\section{Premises and conventions}

The classical Hamilton function of a particle with position-dependent mass is $p^2/2m(z)+V(z)$. It is quantised under four premises.

\begin{enumerate}
\item[(P1)] The particle moves on a line. States are elements of $L^2(\mathbb{R},dz)$ with scalar product $\langle f_1,f_2\rangle=\int f_1^*f_2\,dz$. The relation $[z,p]=i\hbar$ is represented by multiplication by $z$ and by $p=-i\hbar\,d/dz$. A prime denotes $d/dz$.

\item[(P2)] The mass $m(z)$ is a prescribed, strictly positive, twice continuously differentiable function. The potential $V(z)$ is real, piecewise continuous and bounded below. Neither depends on time. Functions of $z$ act by multiplication.

\item[(P3)] The Hamiltonian is $H=T+V$, with the kinetic operator of von Roos,
\begin{equation}\label{eq:T}
T=\frac14\left(m^a\,p\,m^b\,p\,m^c+m^c\,p\,m^b\,p\,m^a\right),\qquad a+b+c=-1 .
\end{equation}
The exponents $a$, $b$, $c$ are real constants. A triple $(a,b,c)$ is called an ordering.

\item[(P4)] Operator identities are stated on twice continuously differentiable functions of compact support, so that integration by parts leaves no boundary terms. Where $H$ is bounded below on these functions, its spectrum is that of the Friedrichs extension, the self-adjoint operator defined by closing the quadratic form $\langle\psi,H\psi\rangle$.
\end{enumerate}

If the factors in \eqref{eq:T} are treated as commuting numbers, each product equals $m^{a+b+c}p^2=p^2/m$. The constraint on the exponents thus gives every ordering the classical kinetic energy $p^2/2m$. For constant $m$ the factors do commute, and every ordering gives the operator $p^2/2m$.

The operator $p$ and the real powers of $m$ are symmetric, and taking the adjoint reverses a product. The two products in \eqref{eq:T} are therefore formal adjoints of each other, and their sum $T$ is symmetric. The sum is unchanged by the exchange $a\leftrightarrow c$.

The ordering $(0,-1,0)$ serves as reference:
\begin{equation}\label{eq:T0}
T_0=\frac12\,p\,\frac1m\,p,\qquad T_0\psi=-\frac{\hbar^2}{2}\left(\frac{\psi'}{m}\right)' .
\end{equation}
Two abbreviations are used, the logarithmic derivative and the inverse of the mass:
\begin{equation}\label{eq:uw}
u=\frac{m'}{m},\qquad w=\frac1m .
\end{equation}

\section{Reduction to the reference operator}

\paragraph{Step 1: moving a power of the mass through a derivative.}
For a real exponent $\gamma$ the chain rule gives $(m^\gamma)'=\gamma u\,m^\gamma$. By the product rule, for a differentiable function $f$,
\begin{equation}\label{eq:rule}
(m^\gamma f)'=m^\gamma\left(f'+\gamma u f\right).
\end{equation}
In operator form this reads $[p,m^\gamma]=-i\hbar\gamma u\,m^\gamma$. Each exchange of $p$ with a power of $m$ produces a term proportional to $\hbar u$.

\paragraph{Step 2: the first product.}
With $p=-i\hbar\,d/dz$,
\begin{equation}
m^a p\,m^b p\,m^c\psi=-\hbar^2\,m^a\left[m^b\,(m^c\psi)'\right]' .
\end{equation}
Rule \eqref{eq:rule} with $\gamma=c$ evaluates the inner derivative:
\begin{equation}
m^b(m^c\psi)'=m^{b+c}\left(\psi'+cu\psi\right).
\end{equation}
The same rule with $\gamma=b+c$ and $f=\psi'+cu\psi$ evaluates the outer one:
\begin{equation}
\left[m^b(m^c\psi)'\right]'=m^{b+c}\left[\psi''+cu'\psi+cu\psi'+(b+c)\,u\left(\psi'+cu\psi\right)\right].
\end{equation}
Multiply by $-\hbar^2m^a$, use $m^{a+b+c}=1/m$, and sort by derivatives of $\psi$:
\begin{equation}\label{eq:first}
m^a p\,m^b p\,m^c\psi=-\frac{\hbar^2}{m}\left\{\psi''+(b+2c)\,u\psi'+\left[cu'+c(b+c)u^2\right]\psi\right\}.
\end{equation}

\paragraph{Step 3: the symmetric sum.}
The second product follows from \eqref{eq:first} by $a\leftrightarrow c$:
\begin{equation}\label{eq:second}
m^c p\,m^b p\,m^a\psi=-\frac{\hbar^2}{m}\left\{\psi''+(b+2a)\,u\psi'+\left[au'+a(a+b)u^2\right]\psi\right\}.
\end{equation}
In the sum of \eqref{eq:first} and \eqref{eq:second} the constraint fixes the coefficients of $u\psi'$, $u'\psi$ and $u^2\psi$, in this order:
\begin{align}
(b+2c)+(b+2a)&=2(a+b+c)=-2,\\
c+a&=-(1+b),\\
c(b+c)+a(a+b)&=-c(1+a)-a(1+c)=1+b-2ac .
\end{align}
The last line uses $b+c=-1-a$ and $a+b=-1-c$. One quarter of the sum is
\begin{equation}\label{eq:sum}
T\psi=-\frac{\hbar^2}{2m}\left(\psi''-u\psi'\right)+\frac{\hbar^2}{4m}\left[(1+b)\,u'-(1+b-2ac)\,u^2\right]\psi .
\end{equation}
The exponents have dropped out of the coefficients of $\psi''$ and $\psi'$.

\paragraph{Step 4: identifying the reference operator.}
Rule \eqref{eq:rule} with $\gamma=-1$ and $f=\psi'$ gives $(\psi'/m)'=(\psi''-u\psi')/m$. The first term of \eqref{eq:sum} is therefore $T_0\psi$. The second term contains no derivative of $\psi$, so $T-T_0$ is multiplication by a real function:
\begin{equation}\label{eq:Uu}
U=\frac{\hbar^2}{4m}\left[(1+b)\,u'-(1+b-2ac)\,u^2\right].
\end{equation}

\paragraph{Step 5: returning to derivatives of the mass.}
From \eqref{eq:uw}, $u'=m''/m-u^2$. The bracket in \eqref{eq:Uu} becomes
\begin{equation}
(1+b)\,\frac{m''}{m}-2\,(1+b-ac)\,\frac{m'^2}{m^2}.
\end{equation}
Elimination of $c=-(a+b+1)$ gives $-ac=a(a+b+1)$. The result is
\begin{equation}\label{eq:result}
\boxed{\;T=\frac12\,p\,\frac1m\,p+U,\qquad
U=\hbar^2\left[\frac{(1+b)\,m''}{4m^2}-\bigl(a(a+b+1)+b+1\bigr)\frac{m'^2}{2m^3}\right].\;}
\end{equation}
The function $U$ is the ordering potential. Equation \eqref{eq:result} is an identity under (P1)--(P4); no expansion in the gradient of the mass has been made.

In terms of the inverse mass, $w'=-m'/m^2$, so that
\begin{equation}
w''=-\frac{m''}{m^2}+\frac{2m'^2}{m^3},\qquad \frac{w'^2}{w}=\frac{m'^2}{m^3}.
\end{equation}
The terms of $U$ proportional to $1+b$ combine into $w''$:
\begin{equation}\label{eq:Uw}
U=\hbar^2\left[-\frac{1+b}{4}\,w''+\frac{ac}{2}\,\frac{w'^2}{w}\right].
\end{equation}
This form displays the symmetry under $a\leftrightarrow c$.

\section{Consequences for a smooth mass}

\paragraph{Distinct orderings.}
By \eqref{eq:Uw} the exponents enter through the two numbers $1+b$ and $ac$. Suppose that two orderings give the same $T$ for every mass profile. A profile with $w'=0$ and $w''\neq0$ at some point shows that they have the same $b$. A point with $w'\neq0$ then shows that they have the same $ac$. Since $a+c=-(1+b)$, the exponents $a$ and $c$ are the two roots of
\begin{equation}
X^2+(1+b)X+ac=0 .
\end{equation}
The two orderings thus agree up to $a\leftrightarrow c$. In particular, $U$ vanishes for every profile if and only if $(a,b,c)=(0,-1,0)$.

Five orderings are numbered here for later use, with $U$ from \eqref{eq:Uw}.

\begin{center}
\begin{tabular}{ccccc}
\hline
No. & $(a,b,c)$ & $1+b$ & $ac$ & $U/\hbar^2$\\
\hline
1 & $(0,-1,0)$ & $0$ & $0$ & $0$\\
2 & $(0,-\frac12,-\frac12)$ & $\frac12$ & $0$ & $-w''/8$\\
3 & $(-\frac14,-\frac12,-\frac14)$ & $\frac12$ & $\frac1{16}$ & $-w''/8+w'^2/(32w)$\\
4 & $(-\frac12,0,-\frac12)$ & $1$ & $\frac14$ & $-w''/4+w'^2/(8w)$\\
5 & $(-1,0,0)$ & $1$ & $0$ & $-w''/4$\\
\hline
\end{tabular}
\end{center}

The Weyl-ordered operator $(wp^2+2pwp+p^2w)/8$ is the mean of orderings 1 and 5. Its ordering potential is therefore $-\hbar^2w''/8$, and it coincides with ordering 2.

\paragraph{Probability current.}
Let $\psi$ obey $i\hbar\,\partial_t\psi=H\psi$. The real function $U+V$ drops out of $\operatorname{Im}(\psi^*H\psi)$, and so
\begin{equation}
\partial_t|\psi|^2=\frac2\hbar\operatorname{Im}\left(\psi^*H\psi\right)=-\hbar\operatorname{Im}\left[\psi^*\left(\frac{\psi'}{m}\right)'\right].
\end{equation}
Because $|\psi'|^2/m$ is real, the right side is a total derivative:
\begin{equation}\label{eq:current}
\partial_t|\psi|^2+j'=0,\qquad j=\frac{\hbar}{m}\operatorname{Im}\left(\psi^*\psi'\right).
\end{equation}
The expression for the current is the same for all orderings.

\paragraph{Factorised form.}
Put $s=(a+c)/2$, so that $2s+b=-1$. The orderings $(a,b,c)$ and $(s,b,s)$ share the value of $b$, and their products of outer exponents differ by $ac-s^2=-(a-c)^2/4$. Subtracting their potentials \eqref{eq:Uw} gives
\begin{equation}\label{eq:fact}
T=\frac12\,m^s p\,m^b p\,m^s-\frac{\hbar^2(a-c)^2}{8}\,\frac{m'^2}{m^3}.
\end{equation}
Define $\phi=m^s\psi$. One integration by parts turns the expectation of the first term into $(\hbar^2/2)\int m^b|\phi'|^2dz$. In the second term $m'^2|\psi|^2/m^3=u^2m^{-1-2s}|\phi|^2=u^2m^b|\phi|^2$. Hence
\begin{equation}\label{eq:form}
\langle\psi,T\psi\rangle=\frac{\hbar^2}{2}\int m^b\left[|\phi'|^2-\frac{(a-c)^2}{4}\,u^2|\phi|^2\right]dz,\qquad
\|\psi\|^2=\int m^{1+b}|\phi|^2\,dz .
\end{equation}
For $a=c$ the kinetic energy is non-negative for every mass profile.

At fixed $b$ the potential \eqref{eq:Uw} is a non-decreasing function of $ac$ at every point, since $w'^2/w\geq0$. By the min--max principle, each eigenvalue below the essential spectrum is then also a non-decreasing function of $ac$.

\section{The abrupt step for equal outer exponents}

\paragraph{Definition of the step.}
A discontinuous mass violates (P2), so the step is defined as a limit of smooth profiles. Let $\mu(y)$ be positive and twice continuously differentiable, with $\mu=m_-$ for $y\leq0$ and $\mu=m_+\neq m_-$ for $y\geq1$. Set
\begin{equation}\label{eq:ramp}
m(z)=\mu(z/\varepsilon),\qquad \varepsilon\to0^+ .
\end{equation}
The mass changes within the layer $0\leq z\leq\varepsilon$ and stays between two positive bounds that do not depend on $\varepsilon$. The potential may vary in the layer too, subject to $|V|\leq V_{\max}$ on the whole line with $V_{\max}$ independent of $\varepsilon$. The energy $E$ is held fixed. A dot denotes $d/dy$.

The term of $U$ quadratic in the gradient contains the factor $m'^2/m^3$, whose integral diverges in this limit:
\begin{equation}
\int_0^\varepsilon\frac{m'^2}{m^3}\,dz=\frac1\varepsilon\int_0^1\frac{\dot\mu^2}{\mu^3}\,dy .
\end{equation}
The limit is therefore taken in variables whose equations contain no derivative of $m$.

\paragraph{Step 1: a first-order system.}
Let $a=c$. Then $s=a$, $b=-1-2a$, and by \eqref{eq:fact} the equation $H\psi=E\psi$ reads
\begin{equation}\label{eq:schr}
-\frac{\hbar^2}{2}\,m^a\left[m^b(m^a\psi)'\right]'+(V-E)\,\psi=0 .
\end{equation}
Introduce
\begin{equation}\label{eq:phichi}
\phi=m^a\psi,\qquad \chi=m^b\phi'=m^{a+b}\left(\psi'+au\psi\right),
\end{equation}
where the last form follows from \eqref{eq:rule}. The definition of $\chi$ and equation \eqref{eq:schr} together give
\begin{equation}\label{eq:system}
Y'=KY,\qquad Y=\begin{pmatrix}\phi\\ \chi\end{pmatrix},\qquad
K=\begin{pmatrix}0&m^{-b}\\ 2m^{-2a}(V-E)/\hbar^2&0\end{pmatrix}.
\end{equation}

\paragraph{Step 2: a bound across the layer.}
Express all quantities in fixed units, so that $Y$ has a Euclidean norm. The entries of $K$ contain powers of $m$ and the difference $V-E$, all bounded independently of $\varepsilon$. Hence $\|K\|\leq K_0$ with a constant $K_0$. The integral form of \eqref{eq:system} is
\begin{equation}\label{eq:volterra}
Y(z)=Y(0)+\int_0^zK(z_1)\,Y(z_1)\,dz_1 .
\end{equation}
Gr\"onwall's inequality gives $\|Y(z)\|\leq e^{K_0z}\|Y(0)\|$ for $z\geq0$. Inserting this in the integral of \eqref{eq:volterra},
\begin{equation}\label{eq:bound}
\|Y(\varepsilon)-Y(0)\|\leq\left(e^{K_0\varepsilon}-1\right)\|Y(0)\| .
\end{equation}
The right side tends to zero with $\varepsilon$. In the limit $\phi$ and $\chi$ are continuous across the step, whatever the shape of $\mu$.

\paragraph{Step 3: back to the wave function.}
At both edges of the layer $u=0$, so that $\chi=m^{a+b}\psi'$ there. With subscripts $\pm$ for the limits from the right and from the left,
\begin{equation}\label{eq:match}
\boxed{\;m_-^{a}\,\psi_-=m_+^{a}\,\psi_+,\qquad m_-^{a+b}\,\psi'_-=m_+^{a+b}\,\psi'_+\qquad(a=c).\;}
\end{equation}
An abrupt step between two constant masses requires continuity of $m^a\psi$ and of $m^{a+b}\psi'$. The bound \eqref{eq:bound} does not use the constancy of the mass outside the layer. If the mass is graded next to the step, the continuous quantities are still $\phi$ and $\chi$ of \eqref{eq:phichi}, with the one-sided values of $u$ retained.

With the mass ratio $\rho=m_+/m_-$ and $a+b=-1-a$, conditions \eqref{eq:match} become
\begin{equation}\label{eq:jump}
\psi_+=\rho^{-a}\,\psi_-,\qquad \psi'_+=\rho^{1+a}\,\psi'_- .
\end{equation}
For $a=0$ the continuous quantities are $\psi$ and $\psi'/m$. For $a\neq0$ the wave function jumps unless it vanishes at the step. The current \eqref{eq:current} is continuous for every $a$, because $2a+b=-1$ and the reality of $u$ give $j=\hbar\operatorname{Im}(\phi^*\chi)$.

\paragraph{Scattering at the step.}
Let $V$ take constant values $V_\pm$ on the two sides, let $E$ exceed both, and put $k_\pm=\sqrt{2m_\pm(E-V_\pm)}/\hbar$. For a wave incident from the left,
\begin{equation}
\psi=e^{ik_-z}+r\,e^{-ik_-z}\quad(z<0),\qquad \psi=\tau\,e^{ik_+z}\quad(z>0).
\end{equation}
Conditions \eqref{eq:match} give $1+r=\rho^a\tau$ and $k_-(1-r)=\rho^{a+b}k_+\tau$. Dividing the second by the first yields $(1-r)/(1+r)=\eta$ with $\eta=\rho^bk_+/k_-$, and therefore
\begin{equation}
r=\frac{1-\eta}{1+\eta},\qquad \tau=\frac{2\rho^{-a}}{1+\eta}.
\end{equation}
The transmission probability is the ratio of transmitted to incident current:
\begin{equation}\label{eq:trans}
P_{\mathrm t}=\frac{k_+}{\rho\,k_-}\,\tau^2=\frac{4\eta}{(1+\eta)^2}=1-r^2 .
\end{equation}
It depends on $b$ through $\eta$, so the ordering affects an observable. For $V_+=V_-$ one has $k_+/k_-=\rho^{1/2}$ and $\eta=\rho^{b+1/2}$. A pure mass step is then free of reflection if and only if $b=-\frac12$, which is ordering 3.

\section{The abrupt step for unequal outer exponents}

For $a\neq c$ the negative term of \eqref{eq:form} is present. Its effect on the bottom of the spectrum follows from the variational principle, applied to the profiles \eqref{eq:ramp}.

\paragraph{Step 1: a trial function.}
With a dimensionless number $\kappa>0$ and $y=z/\varepsilon$, take $\psi=m^{-s}\phi$ with
\begin{equation}
\phi=\begin{cases}e^{\kappa y},&y<0,\\ 1,&0\leq y\leq1,\\ e^{-\kappa(y-1)},&y>1.\end{cases}
\end{equation}
This $\psi$ is continuous, and both $\psi$ and $\psi'$ are square integrable. At fixed $\varepsilon$ the functions $m$, $1/m$, $U$ and $V$ are bounded. Hence $\psi$ lies in the domain of the closed form, to which \eqref{eq:form} extends by continuity.

\paragraph{Step 2: the three integrals.}
The derivative $\phi'$ vanishes inside the layer, and $u$ vanishes outside it. Substituting $z=\varepsilon y$,
\begin{align}
\int m^b\phi'^2\,dz&=\frac{\kappa S}{2\varepsilon},& S&=m_-^b+m_+^b,\\
\int m^bu^2\phi^2\,dz&=\frac{J}{\varepsilon},& J&=\int_0^1\mu^{b-2}\dot\mu^2\,dy,\\
\int m^{1+b}\phi^2\,dz&=\varepsilon N,& N&=\int_0^1\mu^{1+b}\,dy+\frac{m_-^{1+b}+m_+^{1+b}}{2\kappa}.
\end{align}
The quantities $S$, $J$ and $N$ do not depend on $\varepsilon$. All three are positive; for $J$ this follows from $m_+\neq m_-$. Equation \eqref{eq:form} gives
\begin{equation}
\frac{\langle\psi,T\psi\rangle}{\|\psi\|^2}=\frac{\hbar^2}{2N\varepsilon^2}\left[\frac{\kappa S}{2}-\frac{(a-c)^2J}{4}\right].
\end{equation}

\paragraph{Step 3: choice of the decay constant.}
Choose $\kappa=(a-c)^2J/(4S)$, which is positive and independent of $\varepsilon$. The bracket equals $-(a-c)^2J/8$. The expectation of $V$ is at most $V_{\max}$, so the bottom $E_{\min}$ of the spectrum of $H$ obeys
\begin{equation}\label{eq:collapse}
E_{\min}\leq V_{\max}-\frac{\hbar^2(a-c)^2J}{16\,N\varepsilon^2}.
\end{equation}
The right side tends to $-\infty$ as $\varepsilon\to0$. For $a=c$, in contrast, \eqref{eq:form} gives $E_{\min}\geq-V_{\max}$ for every $\varepsilon$.

The energy thus stays bounded below in the limit of an abrupt step if and only if $a=c$. Orderings 1, 3 and 4 meet this condition; orderings 2 and 5 do not. For a smooth profile with bounded $U$, all five give a Hamiltonian that is bounded below.

\section{Illustration: a graded parabolic well}

\paragraph{Model.}
Consider a model of an $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ layer whose aluminium fraction rises from zero at the centre to $x_L$ at $z=\pm L$ as $x(z)=x_L\,z^2/L^2$. The envelope function of a conduction electron with zero in-plane momentum is taken to obey $H\psi=E\psi$. The mass and the band edge are assumed linear in $x$,
\begin{equation}\label{eq:model}
m=m_0+m_1x(z),\qquad V=V_1\,x(z),
\end{equation}
with assumed positive parameters $m_0$, $m_1$ and $V_1$. The model is defined by continuing these two parabolas in $z$ to the whole line. Energies are measured from the band edge at the centre.

\paragraph{Scaling.}
Define a frequency, a length and a dimensionless grading parameter by
\begin{equation}\label{eq:scales}
\omega=\sqrt{\frac{2V_1x_L}{m_0L^2}},\qquad z_0=\sqrt{\frac{\hbar}{m_0\omega}},\qquad
\lambda=\frac{m_1x_L}{m_0}\,\frac{z_0^2}{L^2}=\frac{m_1\,\hbar\omega}{2m_0V_1}.
\end{equation}
With $\xi=z/z_0$, the potential is $V=\hbar\omega\,\xi^2/2$ and the mass is $m=m_0g$, where $g=1+\lambda\xi^2$. Its derivatives are $m'=2m_0\lambda\xi/z_0$ and $m''=2m_0\lambda/z_0^2$. Insert these in \eqref{eq:result} and use $\hbar^2/(m_0z_0^2)=\hbar\omega$:
\begin{equation}\label{eq:Hxi}
\frac{H}{\hbar\omega}=-\frac12\,\frac{d}{d\xi}\,\frac1g\,\frac{d}{d\xi}+\frac{\xi^2}{2}+\frac{U}{\hbar\omega},\qquad
\frac{U}{\hbar\omega}=\frac{(1+b)\,\lambda}{2g^2}-\frac{2\,(1+b-ac)\,\lambda^2\xi^2}{g^3}.
\end{equation}
Here $U$ is bounded, so (P4) defines the spectrum for every ordering. At the centre of the well
\begin{equation}\label{eq:U0}
U(0)=\frac{1+b}{2}\,\lambda\,\hbar\omega=(1+b)\,\frac{\hbar^2m_1x_L}{2m_0^2L^2},
\end{equation}
which does not depend on $V_1$.

\paragraph{Levels of the reference ordering.}
At $\lambda=0$, equation \eqref{eq:Hxi} is the harmonic oscillator, with non-degenerate states $|n\rangle$ and levels $n+\frac12$, $n=0,1,2,\dots$ Rayleigh--Schr\"odinger perturbation theory gives the coefficients of the expansion in $\lambda$ at fixed $n$. In terms of the lowering operator $A$, with $[A,A^\dagger]=1$,
\begin{equation}\label{eq:ladder}
\xi=\frac{A+A^\dagger}{\sqrt2},\qquad \frac{d}{d\xi}=\frac{A-A^\dagger}{\sqrt2},\qquad
\xi\,\frac{d}{d\xi}=\frac{A^2-A^{\dagger2}-1}{2}.
\end{equation}
Since $1/g=1-\lambda\xi^2+O(\lambda^2)$, the first-order change of the kinetic term is, after one integration by parts,
\begin{equation}
-\frac\lambda2\left\|\xi\frac{d}{d\xi}|n\rangle\right\|^2=-\frac\lambda8\left[n(n-1)+(n+1)(n+2)+1\right].
\end{equation}
The three terms come from the orthogonal states $|n-2\rangle$, $|n+2\rangle$ and $|n\rangle$. The levels of ordering 1 are therefore
\begin{equation}\label{eq:Eref}
E_n^{\mathrm{ref}}=\hbar\omega\left[n+\frac12-\frac{2n^2+2n+3}{8}\,\lambda+O(\lambda^2)\right].
\end{equation}

\paragraph{Shifts due to the ordering.}
With $1/g^2=1-2\lambda\xi^2+O(\lambda^2)$, the ordering potential in \eqref{eq:Hxi} expands as
\begin{equation}
\frac{U}{\hbar\omega}=\frac{1+b}{2}\,\lambda-\bigl[3(1+b)-2ac\bigr]\lambda^2\xi^2+O(\lambda^3).
\end{equation}
The term of order $\lambda$ is a constant. It has no off-diagonal elements and leaves the second-order sum over intermediate states unchanged. The term of order $\lambda^2$ enters through its diagonal element, with $\langle n|\xi^2|n\rangle=n+\frac12$. The shift $\Delta E_n=E_n-E_n^{\mathrm{ref}}$ is thus
\begin{equation}\label{eq:shift}
\Delta E_n=\hbar\omega\left\{\frac{1+b}{2}\,\lambda-\bigl[3(1+b)-2ac\bigr]\left(n+\frac12\right)\lambda^2+O(\lambda^3)\right\}.
\end{equation}
To first order the ordering moves all levels by the same amount $U(0)$. The spacing of neighbouring levels changes at second order:
\begin{equation}\label{eq:spacing}
\Delta E_{n+1}-\Delta E_n=-\hbar\omega\bigl[3(1+b)-2ac\bigr]\lambda^2+O(\lambda^3).
\end{equation}

\paragraph{Numbers.}
Take $x_L=0.3$ and $L=20$ nm. The assumed round parameters are $m_0=0.07\,m_e$, $m_1=0.08\,m_e$ and $V_1=0.8$ eV, with $m_e$ the free-electron mass; the results below are those of this model. Equation \eqref{eq:scales} gives
\begin{equation}
\hbar\omega=36.14\ \mathrm{meV},\qquad z_0=5.49\ \mathrm{nm},\qquad \lambda=0.0258.
\end{equation}
By \eqref{eq:U0}, $U(0)=(1+b)\times0.467$ meV.

The ordering potential $U(z)$ of \eqref{eq:Hxi}, which is even in $z$ and vanishes for ordering 1, is plotted for orderings 2 to 5 from the centre to $z=L=20$ nm, with $\lambda=0.0258$ and $\hbar\omega=36.14$ meV. At the centre only $b$ matters, so the curves start in pairs: 2 and 3 at 0.233 meV, 4 and 5 at 0.467 meV. Away from the centre the ordering with the larger $ac$ lies higher in each pair, but the difference remains small within the oscillator length $z_0=5.49$ nm.

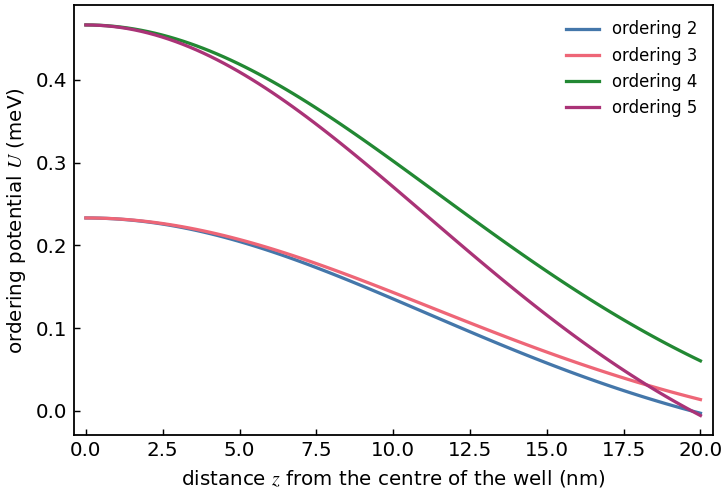

The levels are also computed without expanding in $\lambda$. The operators $\xi$ and $d/d\xi$ of \eqref{eq:ladder} are replaced by their matrices in the lowest 20 oscillator states, $1/g$ is replaced by the inverse of the matrix $1+\lambda\xi^2$, and \eqref{eq:Hxi} is diagonalised. For ordering 1 this gives $E_0^{\mathrm{ref}}=17.74$ meV and $E_1^{\mathrm{ref}}=53.46$ meV. The first-order formula \eqref{eq:Eref} gives 17.72 meV and 53.40 meV. Both levels lie below the band edge at $z=\pm L$, which is $V_1x_L=240$ meV.

The table lists the changes for the other orderings, in meV. The columns headed ``series'' are \eqref{eq:shift} and \eqref{eq:spacing} through order $\lambda^2$; those headed ``matrix'' come from the diagonalisation and include the higher orders.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{$\Delta E_0$} & \multicolumn{2}{c}{$\Delta E_1-\Delta E_0$}\\
No. & series & matrix & series & matrix\\
\hline
2 & $0.215$ & $0.217$ & $-0.036$ & $-0.030$\\
3 & $0.217$ & $0.218$ & $-0.033$ & $-0.028$\\
4 & $0.436$ & $0.439$ & $-0.060$ & $-0.051$\\
5 & $0.430$ & $0.433$ & $-0.072$ & $-0.060$\\
\hline
\end{tabular}
\end{center}

The two values of $\Delta E_0$ agree within one per cent in each row. At equal $b$ the ordering with the larger $ac$ has the higher ground level, 3 above 2 and 4 above 5, in accord with the min--max argument. Ordering 4 raises the ground level most, by 0.439 meV, or 2.5 per cent of $E_0^{\mathrm{ref}}$. Ordering 5 changes the lowest spacing most: it lowers the reference value of 35.72 meV by 0.060 meV, or 0.17 per cent.